# Appendix A. Multiplicity of $j$ from counting $J_z$ eigenstates

## A.1 Premises, conventions and statement

In a finite, rotation-invariant space of states, the degeneracies of the single operator $J_z$ determine how many angular momentum multiplets of each size the space contains. The derivation rests on three premises.

**P1 (finite dimension).** The states form a complex vector space $V$ of finite dimension, with a positive-definite inner product $\langle u|v\rangle$ that is linear in its second argument. The norm is given by $\|v\|^2=\langle v|v\rangle$.

**P2 (rotation invariance).** The Hermitian operators $J_x$, $J_y$, $J_z$ map $V$ into itself. For a subspace of a larger state space, this is equivalent to invariance under all rotations $\exp(-i\theta\,\mathbf e\cdot\mathbf J)$ with angle $\theta$ and unit axis $\mathbf e$. Differentiation at $\theta=0$ leads from the rotations to their generators, and the exponential series leads back.

**P3 (commutation relations).** Angular momentum is measured in units of $\hbar$, and

$$[J_x,J_y]=iJ_z,\qquad [J_y,J_z]=iJ_x,\qquad [J_z,J_x]=iJ_y. \tag{A.1}$$

For every real number $m$, define

$$V_m=\{v\in V:\ J_zv=mv\},\qquad n(m)=\dim V_m, \tag{A.2}$$

so that $n(m)=0$ when $m$ is not an eigenvalue of $J_z$. By the spectral theorem for Hermitian operators, $V$ is the orthogonal direct sum of the nonzero spaces $V_m$. No restriction on the eigenvalues is assumed at this stage.

The ladder operators are $J_\pm=J_x\pm iJ_y$. They are adjoints of each other, and by P2 they map $V$ into itself. A *multiplet of spin $j$*, where $2j$ is a non-negative integer, is a subspace of dimension $2j+1$ with an orthonormal basis $|j,m\rangle$, $m=j,j-1,\dots,-j$, on which

$$J_z|j,m\rangle=m|j,m\rangle,\qquad J_\pm|j,m\rangle=\sqrt{j(j+1)-m(m\pm1)}\;|j,m\pm1\rangle. \tag{A.3}$$

The square roots are taken non-negative, which is the Condon–Shortley phase convention. They vanish for a step beyond either end of the ladder.

**Theorem.** Under P1–P3, $V$ is an orthogonal direct sum of multiplets. The number $N(j)$ of multiplets of spin $j$ is the same in every decomposition into multiplets, and

$$N(j)=n(j)-n(j+1),\qquad j=0,\tfrac12,1,\tfrac32,\dots \tag{A.4}$$

The proof first finds the dimension of the kernel of $J_+$ in $V_j$, and then shows that this dimension is the number of multiplets of spin $j$.

## A.2 Ladder operators as maps between eigenspaces

Inserting the definition of $J_\pm$ into (A.1) gives

$$[J_z,J_\pm]=[J_z,J_x]\pm i[J_z,J_y]=iJ_y\pm J_x=\pm J_\pm, \tag{A.5}$$

$$[J_+,J_-]=-i[J_x,J_y]+i[J_y,J_x]=2J_z. \tag{A.6}$$

The products of the ladder operators are

$$J_\mp J_\pm=J_x^2+J_y^2\pm i[J_x,J_y]=J_x^2+J_y^2\mp J_z,$$

so the squared angular momentum $\mathbf J^2=J_x^2+J_y^2+J_z^2$ can be written as

$$\mathbf J^2=J_-J_++J_z(J_z+1). \tag{A.7}$$

For a vector $v$ in $V_m$, equation (A.5) yields

$$J_z(J_\pm v)=(J_\pm J_z\pm J_\pm)v=(m\pm1)J_\pm v. \tag{A.8}$$

Thus $J_\pm v$ lies in $V_{m\pm1}$, where it may be the zero vector. The restriction of $J_+$ to $V_m$ is therefore a linear map

$$A_m:V_m\to V_{m+1},\qquad A_mv=J_+v.$$

For $v$ in $V_m$ and $w$ in $V_{m+1}$ we have $\langle w|J_+v\rangle=\langle J_-w|v\rangle$. The adjoint of $A_m$ is consequently the restriction of $J_-$ to $V_{m+1}$. The kernel of $A_m$ is denoted by

$$K_m=\{v\in V_m:\ J_+v=0\}, \tag{A.9}$$

and its nonzero elements are called *highest-weight states* of weight $m$.

## A.3 The raising map is onto

Let $w$ be any vector in $V_{m+1}$. The mutual adjointness of $J_\pm$ and the commutator (A.6) give

$$\|J_-w\|^2=\langle w|J_+J_-w\rangle=\langle w|(J_-J_++2J_z)w\rangle=\|J_+w\|^2+2(m+1)\|w\|^2. \tag{A.10}$$

The first term on the right is non-negative by P1. Hence

$$\|J_-w\|^2\ge 2(m+1)\|w\|^2. \tag{A.11}$$

For $m>-1$ the coefficient on the right is positive, and $J_-w=0$ then forces $w=0$. The lowering operator is thus one-to-one on $V_{m+1}$.

Now let $m>-1$, and suppose that a vector $w$ in $V_{m+1}$ is orthogonal to the image of $A_m$. For every $v$ in $V_m$,

$$0=\langle w|J_+v\rangle=\langle J_-w|v\rangle.$$

The vector $J_-w$ itself belongs to $V_m$, so it is an admissible choice of $v$. That choice gives $\|J_-w\|^2=0$, and (A.11) gives $w=0$. The image of $A_m$ therefore has a zero orthogonal complement in $V_{m+1}$. In finite dimension a subspace with this property is the whole space, so

$$J_+V_m=V_{m+1}\qquad(m>-1). \tag{A.12}$$

The rank–nullity theorem states that the dimension of the finite-dimensional domain of a linear map is the sum of the dimensions of its kernel and its image. The domain of $A_m$ has dimension $n(m)$, and by (A.12) its image has dimension $n(m+1)$. Therefore

$$\dim K_m=n(m)-n(m+1)\qquad(m>-1). \tag{A.13}$$

The range $m>-1$ includes every value of $j$ in (A.4). It also includes the case of an empty level above, $n(m+1)=0$, in which $K_m$ is all of $V_m$.

## A.4 Each highest-weight state generates a multiplet

Let $v$ be a normalised vector in $K_j$, where $j$ is for the moment any real number for which such a vector exists. Define

$$v_k=J_-^{\,k}v,\qquad k=0,1,2,\dots$$

By (A.8), $v_k$ lies in $V_{j-k}$. We show by induction that raising undoes lowering up to a numerical factor:

$$J_+v_k=c_kv_{k-1}. \tag{A.14}$$

For $k=0$ this holds with $c_0=0$ and the convention $v_{-1}=0$, because $J_+v=0$. If it holds for some $k$, then (A.6) gives

$$J_+v_{k+1}=(J_-J_++2J_z)v_k=\bigl[c_k+2(j-k)\bigr]v_k.$$

It therefore holds for $k+1$, with $c_{k+1}=c_k+2(j-k)$. Summing this recursion from $c_0=0$ gives

$$c_k=\sum_{r=0}^{k-1}2(j-r)=2jk-k(k-1)=k(2j-k+1). \tag{A.15}$$

The same coefficients govern the norms, since for $k\ge1$

$$\|v_k\|^2=\langle J_-v_{k-1}|v_k\rangle=\langle v_{k-1}|J_+v_k\rangle=c_k\|v_{k-1}\|^2. \tag{A.16}$$

The nonzero vectors among the $v_k$ belong to different eigenvalues of $J_z$ and are linearly independent. By P1 there are finitely many of them, so there is an integer $p\ge0$ with $v_p\ne0$ and $v_{p+1}=0$. Equation (A.16) at $k=p+1$ then requires

$$c_{p+1}=(p+1)(2j-p)=0,\qquad\text{that is,}\qquad 2j=p. \tag{A.17}$$

The weight of a highest-weight state is thus one of $0,\tfrac12,1,\dots$, and $K_m$ is the zero space for every other $m$. The chain $v_0,\dots,v_{2j}$ has $2j+1$ members, whose $J_z$ eigenvalues run from $j$ to $-j$.

For $1\le k\le2j$ the coefficient $c_k$ is positive. Iterating (A.16) from $\|v_0\|=1$ gives

$$\|v_k\|^2=\prod_{r=1}^{k}r(2j-r+1)=\frac{k!\,(2j)!}{(2j-k)!}. \tag{A.18}$$

With $k=j-m$, the normalised members of the chain are

$$|j,m\rangle=\sqrt{\frac{(j+m)!}{(2j)!\,(j-m)!}}\;J_-^{\,j-m}v. \tag{A.19}$$

By (A.16), neighbouring norms have the ratio $\|v_k\|/\|v_{k-1}\|=\sqrt{c_k}$. Equation (A.14) and the definition $J_-v_k=v_{k+1}$ therefore become

$$J_+|j,m\rangle=\sqrt{c_{j-m}}\;|j,m+1\rangle,\qquad J_-|j,m\rangle=\sqrt{c_{j-m+1}}\;|j,m-1\rangle,$$

where (A.15) supplies

$$c_{j-m}=(j-m)(j+m+1)=j(j+1)-m(m+1),$$

$$c_{j-m+1}=(j-m+1)(j+m)=j(j+1)-m(m-1).$$

These are the relations (A.3), so the chain spans a multiplet of spin $j$. On each of its members, (A.7) gives

$$\mathbf J^2|j,m\rangle=\bigl[c_{j-m}+m(m+1)\bigr]|j,m\rangle=j(j+1)|j,m\rangle. \tag{A.20}$$

The multiplet has no invariant subspace other than itself and the zero space. Indeed, a nonzero invariant subspace contains an eigenvector of $J_z$. That eigenvector is a multiple of one $|j,m\rangle$, because the eigenvalues within the multiplet are distinct. Repeated application of $J_+$ and $J_-$ then produces all the other basis vectors.

## A.5 Orthogonality, completeness and uniqueness

In each nonzero kernel $K_j$, choose an orthonormal basis $v^{(j,a)}$ with $a=1,\dots,\dim K_j$. Let $|j,m,a\rangle$ be the multiplet that (A.19) builds on $v^{(j,a)}$.

**Orthogonality.** Two of these vectors with different $m$ are orthogonal, because they belong to different eigenvalues of the Hermitian operator $J_z$. Two with different $j$ are orthogonal by (A.20), because $\mathbf J^2$ is Hermitian and $j(j+1)$ increases strictly for $j\ge0$. For equal $j$ and equal $m=j-k$, the step used in (A.16) can be applied $k$ times to a pair of chains:

$$\langle J_-^{\,k}v^{(j,a)}|J_-^{\,k}v^{(j,b)}\rangle=c_kc_{k-1}\cdots c_1\,\langle v^{(j,a)}|v^{(j,b)}\rangle.$$

The product of coefficients is the squared norm (A.18), which the normalisation removes. Taken together, the three cases give

$$\langle j,m,a|j',m',b\rangle=\delta_{jj'}\,\delta_{mm'}\,\delta_{ab}. \tag{A.21}$$

**Completeness.** Let $W$ be the span of all the vectors $|j,m,a\rangle$, and let $W^\perp$ be its orthogonal complement in $V$. By (A.3), $W$ is invariant under $J_z$ and $J_\pm$, and hence under every component $J_\nu$ with $\nu=x,y,z$. For $u$ in $W^\perp$ and $w$ in $W$,

$$\langle w|J_\nu u\rangle=\langle J_\nu w|u\rangle=0,$$

so $W^\perp$ is invariant as well. Suppose that $W^\perp$ is not the zero space. The restriction of $J_z$ to it then has a largest eigenvalue $\mu$, with a nonzero eigenvector $u$. The vector $J_+u$ lies in $W^\perp$ and, by (A.8), in $V_{\mu+1}$. Since $\mu$ is the largest eigenvalue, $J_+u=0$.

This places $u$ in $K_\mu$, which is contained in $W$ by construction. A vector in both $W$ and $W^\perp$ is orthogonal to itself and vanishes, contrary to the choice of $u$. Hence $W=V$. The space is an orthogonal direct sum of multiplets, of which $\dim K_j$ have spin $j$.

**Uniqueness.** Take any decomposition of $V$ into a direct sum of multiplets. The space $V_j$ has a basis consisting of one vector $|j',j\rangle$ from each multiplet whose spin $j'$ is among $j,j+1,j+2,\dots$. By (A.3), $J_+$ annihilates the basis vectors with $j'=j$. It sends those with $j'>j$ to nonzero vectors that lie in different multiplets and are therefore linearly independent.

A linear combination of the basis vectors is thus annihilated when its coefficients with $j'>j$ all vanish, and in no other case. The top vectors of the spin-$j$ multiplets consequently form a basis of $K_j$, and

$$N(j)=\dim K_j. \tag{A.22}$$

The definition (A.9) of $K_j$ refers to no decomposition, so $N(j)$ is the same for all of them. Combining (A.22) with (A.13) gives

$$\boxed{N(j)=n(j)-n(j+1)},\qquad j=0,\tfrac12,1,\dots,$$

which proves the theorem. The individual multiplets need not be unique: for $N(j)>1$, a different orthonormal basis of $K_j$ can give different subspaces with the same total span.

## A.6 Consequences and range of validity

**Inverse relation.** A multiplet of spin $j$ contributes one state to $V_m$ when $j-|m|$ is a non-negative integer, and none otherwise. For integer $2m$ it follows that

$$n(m)=\sum_{r=0}^{\infty}N(|m|+r),\qquad n(-m)=n(m), \tag{A.23}$$

where finitely many terms are nonzero. Because $N(j)\ge0$, the degeneracies obey $n(j)\ge n(j+1)$ for $j\ge0$. Integer and half-integer values of $m$ form separate sequences, since (A.4) connects values that differ by one. Adding (A.23) at $m=0$ and $m=\tfrac12$ counts every multiplet once, and adding the dimensions of the multiplets counts every state:

$$\sum_jN(j)=n(0)+n(\tfrac12),\qquad \sum_j(2j+1)N(j)=\dim V. \tag{A.24}$$

**Range of validity.** Equation (A.4) holds under P1–P3 for $j\ge0$. For $m\le-1$, the symmetry in (A.23) gives instead

$$n(m)-n(m+1)=n(|m|)-n(|m|-1)=-N(|m|-1),$$

and at $m=-\tfrac12$ the difference is zero. Invariance under rotations about the $z$ axis alone cannot replace P2. The space spanned by the single two-spin state $|{\uparrow\uparrow}\rangle$ has that invariance, but it has $n(1)=1$ and $n(0)=0$, so that $n(0)-n(1)=-1$. In this example $J_-$ leads out of the space.

**Integral form.** The trace of a rotation about $z$ is the generating function of the degeneracies:

$$\chi(\theta)=\operatorname{Tr}e^{-i\theta J_z}=\sum_mn(m)e^{-im\theta}=\sum_mn(m)\cos m\theta. \tag{A.25}$$

The last form uses $n(-m)=n(m)$. When $2m$ and $2j$ are integers,

$$\int_0^{2\pi}\cos m\theta\,\cos j\theta\,d\theta=\pi\,(\delta_{m,j}+\delta_{m,-j}),$$

so the integral of $\chi(\theta)\cos j\theta$ over this interval is $2\pi n(j)$. The identity $\cos j\theta-\cos(j+1)\theta=2\sin[(j+\tfrac12)\theta]\sin(\theta/2)$ then turns (A.4) into

$$N(j)=\frac1\pi\int_0^{2\pi}\chi(\theta)\,\sin\bigl[(j+\tfrac12)\theta\bigr]\sin\frac\theta2\,d\theta. \tag{A.26}$$

**Spins of energy levels.** Let $H$ be a Hermitian operator on $V$ that commutes with all three components of $\mathbf J$. If $Hu=Eu$, then $HJ_\nu u=J_\nu Hu=EJ_\nu u$. Each eigenspace of $H$ is thus invariant and satisfies P1–P3 by itself. Since $H$ commutes with $J_z$, it also maps each $V_m$ into itself and splits into blocks labelled by $m$. Let $n_E(m)$ be the number of times that $E$ occurs as an eigenvalue of the block $m$. The theorem, applied to the eigenspace, gives the number of spin-$j$ multiplets at that energy:

$$N_E(j)=n_E(j)-n_E(j+1). \tag{A.27}$$

For $j\ge0$, the spectrum of the block $m=j+1$ is therefore contained in that of the block $m=j$, multiplicities included. The eigenvalues left after its removal are the energies of the multiplets of spin $j$.

## A.7 A system of $L$ spin-1/2 sites

Let $V$ be the tensor product of $L$ two-dimensional spin spaces, with $\mathbf J=\sum_{l=1}^L\mathbf S_l$. Its dimension is $2^L$, and the Hermitian components of $\mathbf J$ act within it. Each $\mathbf S_l$ obeys (A.1), and operators on different sites commute, so the sum obeys (A.1) too. Premises P1–P3 are satisfied, and $j$ is the total spin.

The product states with each spin up or down form an orthonormal basis of $J_z$ eigenvectors. A state with $k$ down spins has $m=\tfrac12(L-k)-\tfrac12k=L/2-k$. Counting the choices of the $k$ sites gives

$$n(m)=\binom{L}{L/2-m},\qquad m=\frac L2,\ \frac L2-1,\ \dots,\ -\frac L2. \tag{A.28}$$

By the binomial theorem, the corresponding trace (A.25) is $\chi(\theta)=[2\cos(\theta/2)]^L$. With $k=L/2-j$ and the convention $\binom{L}{-1}=0$, the ratio of neighbouring binomial coefficients is

$$\binom{L}{k-1}\Big/\binom{L}{k}=\frac{k}{L-k+1}.$$

Equation (A.4) then becomes

$$N(j)=\binom{L}{k}\left(1-\frac{k}{L-k+1}\right)=\frac{2j+1}{L/2+j+1}\binom{L}{L/2-j}. \tag{A.29}$$

Here $j$ descends in unit steps from $L/2$ to $0$ for even $L$, and to $\tfrac12$ for odd $L$.

## A.8 Numerical illustration: a six-site ring for the benzene π electrons

We model the π electrons of benzene by a ring of $L$ = 6 sites with one electron localised on each, so that each site carries a spin $S=\tfrac12$ and no other degree of freedom. Site labels are taken modulo $L$. The space has 64 states, and (A.28) and (A.4) give the following counts.

| Total spin $j$ | Down spins $k$ | $n(j)$ | $n(j+1)$ | $N(j)$ | States, $(2j+1)N(j)$ |
|---|---|---|---|---|---|
| 3 (septet) | 0 | 1 | 0 | 1 | 7 |
| 2 (quintet) | 1 | 6 | 1 | 5 | 25 |
| 1 (triplet) | 2 | 15 | 6 | 9 | 27 |
| 0 (singlet) | 3 | 20 | 15 | 5 | 5 |

There are 20 multiplets, equal in number to $n(0)$, and they contain 64 states, as (A.24) requires. No Hamiltonian enters these counts.

The gap between the curves $n(j)$ and $n(j+1)$ in the figure is widest near $j=1$, so the 9 triplets are the most numerous multiplets, although $n(j)$ itself is largest at $j=0$. The third curve is this gap, $N(j)$. The curves continue (A.28) and (A.29) for $L$ = 6 to real $j$ through the gamma function as a guide to the eye, and only the integer values of $j$, marked by points, occur in the ring.

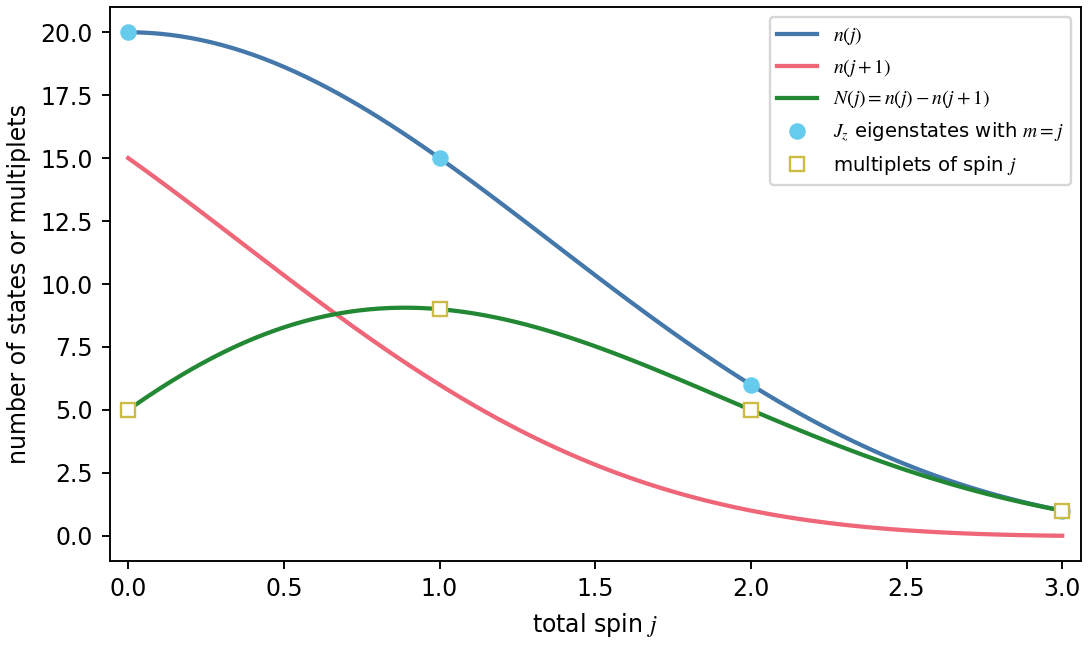

The kernel that holds the quintets can be written down directly. Let $|\Omega\rangle$ be the state with all spins up, which spans $V_3$. Let $|l\rangle$ be the state whose single down spin is on site $l$. An orthonormal basis of $V_2$ is

$$|q\rangle=\frac1{\sqrt6}\sum_{l=1}^6e^{iql}|l\rangle,\qquad q=0,\ \pm\frac\pi3,\ \pm\frac{2\pi}3,\ \pi. \tag{A.30}$$

Since $J_+|l\rangle=|\Omega\rangle$ for every $l$, the geometric sum over sites gives $J_+|q\rangle=\sqrt6\,\delta_{q,0}|\Omega\rangle$. The state with $q=0$ is mapped to a nonzero multiple of $|\Omega\rangle$, in agreement with (A.12). The remaining 5 states span $K_2$ and are the top states of the quintets.

To assign spins to energy levels, take the nearest-neighbour exchange Hamiltonian

$$H=g\sum_{l=1}^{6}\Bigl(\mathbf S_l\cdot\mathbf S_{l+1}-\tfrac14\Bigr)=\frac g2\sum_{l=1}^6\bigl(P_{l,l+1}-1\bigr), \tag{A.31}$$

with an assumed coupling $g$ = 2 eV. The energies that follow belong to this model and are not values for the molecule. The operator $P_{l,l+1}$ exchanges the spin states of two neighbouring sites. The second form follows from

$$\mathbf S_l\cdot\mathbf S_{l+1}=S_l^zS_{l+1}^z+\tfrac12\bigl(S_l^+S_{l+1}^-+S_l^-S_{l+1}^+\bigr),$$

which multiplies a parallel pair by $\tfrac14$, and turns an antiparallel pair into $-\tfrac14$ times itself plus $\tfrac12$ times the exchanged pair. An exchange of two sites leaves the sum $\mathbf J$ unchanged, so $H$ commutes with $\mathbf J$ and (A.27) applies.

In the product basis, a diagonal element of $H$ is $-g/2$ times the number of antiparallel neighbouring pairs. Two states related by the exchange of one such pair are connected by the element $g/2$. The block $m=3$ therefore has the eigenvalue zero. In the block $m=2$,

$$H|l\rangle=\frac g2\bigl(|l+1\rangle+|l-1\rangle-2|l\rangle\bigr),\qquad H|q\rangle=g(\cos q-1)|q\rangle. \tag{A.32}$$

Numerical diagonalisation of the blocks $m=1$ and $m=0$, of dimensions 15 and 20, completes the table below. Its last column follows from (A.27) by subtracting neighbouring columns, with $n_E(4)=0$.

| $E$ (eV) | $n_E(0)$ | $n_E(1)$ | $n_E(2)$ | $n_E(3)$ | Multiplets |
|---|---|---|---|---|---|
| -8.606 | 1 | 0 | 0 | 0 | one singlet |
| -7.236 | 1 | 1 | 0 | 0 | one triplet |
| -6.000 | 1 | 0 | 0 | 0 | one singlet |
| -5.562 | 2 | 2 | 0 | 0 | two triplets |
| -5.000 | 2 | 2 | 0 | 0 | two triplets |
| -4.000 | 3 | 1 | 1 | 0 | two singlets, one quintet |
| -3.000 | 2 | 2 | 2 | 0 | two quintets |
| -2.764 | 1 | 1 | 0 | 0 | one triplet |
| -2.000 | 1 | 1 | 0 | 0 | one triplet |
| -1.438 | 2 | 2 | 0 | 0 | two triplets |
| -1.394 | 1 | 0 | 0 | 0 | one singlet |
| -1.000 | 2 | 2 | 2 | 0 | two quintets |
| 0 | 1 | 1 | 1 | 1 | one septet |

The lowest level occurs in the block $m=0$ and is absent from the block $m=1$, so the ground state of the model is a singlet. The next level occurs once in each of these blocks and is absent from the block $m=2$. It is a triplet, lying 1.37 eV above the ground state.

The levels at $E=-2g$ and $E=0$ each contain seven states when negative $m$ are included, and the differences (A.27) distinguish their spin content. At $E=-2g$ they give $N_E(0)=3-1=2$, $N_E(1)=1-1=0$ and $N_E(2)=1-0=1$, whereas at $E=0$ they give a single septet. Summed over all levels, the ring has 5 singlets, 9 triplets, 5 quintets and 1 septet, the numbers obtained from $N(j)=n(j)-n(j+1)$ by counting product states.